# Stencil release of solder paste: area ratio against stress ratio

## Setting and conventions

Square apertures of side $a=$ 150 µm in an electroformed nickel stencil of thickness $t=$ 80 µm. The stencil lifts straight up from a flat pad.

- $A_o$: open area of the aperture. $P$: its perimeter. $A_w=Pt$: wall area, for vertical walls.
- Area ratio: $\mathcal R=A_o/A_w$.
- $\tau_w$: shear stress at which paste slides along the wall. Model value, assumed: 800 Pa.
- $\sigma_p$: tensile stress at which paste parts from the pad. Model value, assumed: 2000 Pa.
- $\mathcal R_e=$ 0.66: given empirical threshold, the area ratio at which release set in during a trial with another paste and another wall.

Premises:

1. The paste fills the aperture and touches the pad over all of $A_o$.
2. Each interface carries its limit stress over its whole area before it gives way.
3. $\tau_w$ and $\sigma_p$ stay constant during the lift.
4. The paste's own tensile strength is at least $\sigma_p$.
5. Weight and inertia of the paste are left out of the force balance. Stresses are counted from ambient pressure.

## Wrong attempt

**This attempt is wrong. Its conclusions must not be used.**

(a) Open area $a^2$, wall area $4at$, so

$$\mathcal R=\frac{a^2}{4at}=\frac{a}{4t}.$$

The setting gives $\mathcal R=$ 0.469.

(b) "Paste releases from any stencil when $\mathcal R>\mathcal R_e$."

(c) "Since 0.469 is less than 0.66, the paste stays in the apertures."

(d) "The stencil must be thinner than $a/(4\mathcal R_e)=$ 56.8 µm."

## Symptom

Compare the two limit forces for one aperture.

| Interface | Limit force | Value |
|---|---|---|
| wall | $4at\,\tau_w$ | 3.84 × 10⁻⁵ N |
| pad | $a^2\sigma_p$ | 4.50 × 10⁻⁵ N |

The pad can hold more than the wall can pull. The paste therefore stays on the pad, against (c).

A limiting case shows the same fault. Let $\tau_w\to0$ at fixed $\sigma_p>0$. The wall then exerts no drag, yet (b) still predicts that the paste is carried off with the stencil. The attempt's verdict contains neither $\tau_w$ nor $\sigma_p$, so it cannot respond to either.

## Faulty line

Line (b). Line (a) is sound; (c) and (d) inherit the fault.

The threshold $\mathcal R_e$ is a reading for one pair of paste and wall. In the model it equals that pair's stress ratio $\tau_w'/\sigma_p'$, as derived below. It carries over to a second pair if and only if the two stress ratios are equal.

With $\sigma_p$ kept at its assumed value, line (b) silently sets the wall stress to $\mathcal R_e\sigma_p=$ 1320 Pa in place of 800 Pa.

## Mended derivation

**Step 1: one force, two interfaces.** The rising stencil pulls the paste upward through the wall. The pad holds it down. With weight and inertia left out, both interfaces carry the same force $F$. Their limits are

$$F_w=\tau_wA_w,\qquad F_p=\sigma_pA_o.$$

The interface with the smaller limit gives way first. Release means that the wall gives way first:

$$\tau_wA_w<\sigma_pA_o
\quad\Longleftrightarrow\quad
\boxed{\;\mathcal R=\frac{A_o}{A_w}>\frac{\tau_w}{\sigma_p}\;}$$

At equality the balance does not decide which interface parts.

**Step 2: the start of the lift decides.** After the stencil has risen by $u$, with $0\le u\le t$, the paste touches the wall over a height $t-u$. The drag is

$$F(u)=\int_u^t\tau_wP\,ds=\tau_wP(t-u).$$

It is greatest at $u=0$. A pad that holds at the first slip therefore holds through the rest of the lift.

**Step 3: the paste does not tear.** At first slip, the drag on the paste above height $z$ is balanced by tension across the section at $z$:

$$\sigma(z)=\frac{\tau_wP(t-z)}{A_o}.$$

The tension is greatest at the pad, where $\sigma(0)=\tau_w/\mathcal R$. In the setting this is 1710 Pa, below $\sigma_p$. By premise 4 the paste stays whole.

**Step 4: geometry.**

| Aperture | $A_o$ | $P$ | $\mathcal R$ |
|---|---|---|---|
| circle, diameter $D$ | $\pi D^2/4$ | $\pi D$ | $D/(4t)$ |
| square, side $D$ | $D^2$ | $4D$ | $D/(4t)$ |
| rectangle, $L\times W$ | $LW$ | $2(L+W)$ | $\dfrac{LW}{2t(L+W)}$ |

**Step 5: verdict.** The model's stress ratio is $\tau_w/\sigma_p=$ 0.400. The area ratio 0.469 exceeds it, so the paste releases. The force margin is

$$\frac{F_p}{F_w}=\frac{\mathcal R}{\tau_w/\sigma_p},$$

which equals 1.17.

## Size of the error

Write $\mathcal R_c$ for the threshold in use: $\mathcal R_e$ in the wrong attempt, $\tau_w/\sigma_p$ in the mended one. For a square aperture, $a/(4t)>\mathcal R_c$ gives

$$t<\frac{a}{4\mathcal R_c},\qquad a>4t\mathcal R_c.$$

For a rectangle of fixed width $W$, the criterion rearranges to

$$L\,(W-2t\mathcal R_c)>2t\mathcal R_cW.$$

If $W>2t\mathcal R_c$, then

$$L>\frac{2t\mathcal R_cW}{W-2t\mathcal R_c}.$$

If $W\le2t\mathcal R_c$, no length suffices. This agrees with the limit $\mathcal R\to W/(2t)$ for $L\to\infty$.

| Quantity | Wrong | Mended | Wrong/mended |
|---|---|---|---|
| threshold $\mathcal R_c$ | 0.66 | 0.400 | 1.65 |
| upper limit of $t$ at $a=$ 150 µm | 56.8 µm | 93.8 µm | 0.606 |
| lower limit of $a$ at $t=$ 80 µm | 211 µm | 128 µm | 1.65 |
| lower limit of $L$ at $W=$ 150 µm, $t=$ 80 µm | 357 µm | 112 µm | 3.20 |

The threshold is too high by the factor 1.65, and the verdict on the given aperture flips from release to retention. The mended column rests on the assumed stresses and belongs to the model.

## Check: the error can run the other way

**Problem.** Keep $a$ and $\sigma_p$. Take a stencil of thickness 50 µm whose wall has an assumed sliding stress of 1600 Pa. What do line (b) and the stress criterion predict?

**Answer.** The area ratio is 0.750. It exceeds 0.66, so line (b) predicts release. The stress ratio is 0.800, which exceeds the area ratio. The pad gives way first and the paste leaves with the stencil. Here the borrowed threshold is too low.

The area ratio $\mathcal R$ is plotted against the stress ratio $\tau_w/\sigma_p$, with the two thresholds as lines and the two cases as points, both for $a=$ 150 µm: the setting with $t=$ 80 µm and the check with $t=$ 50 µm. Each criterion predicts release above its own line. The setting lies above the stress criterion but below line (b), and the check lies the other way round, so line (b) gives the wrong verdict in both cases.

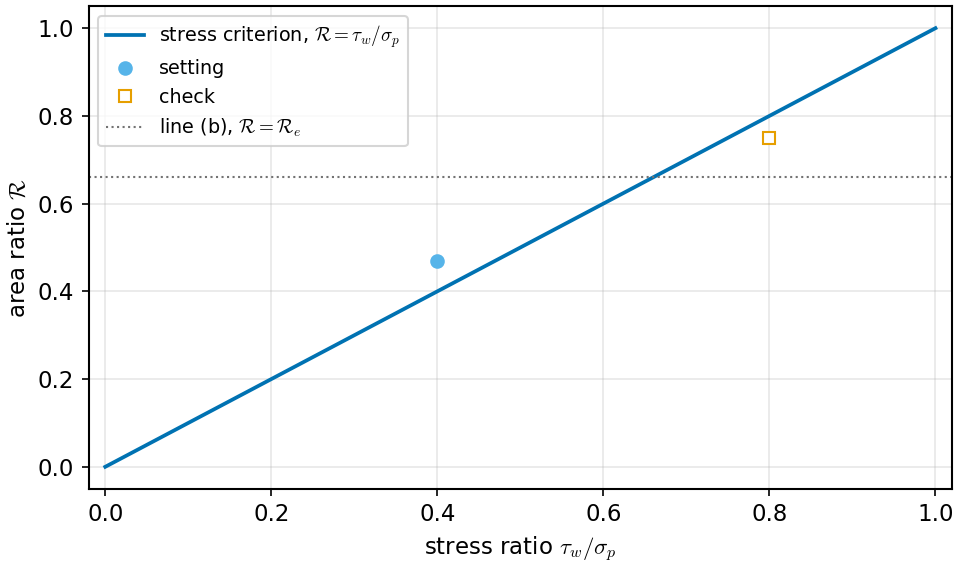

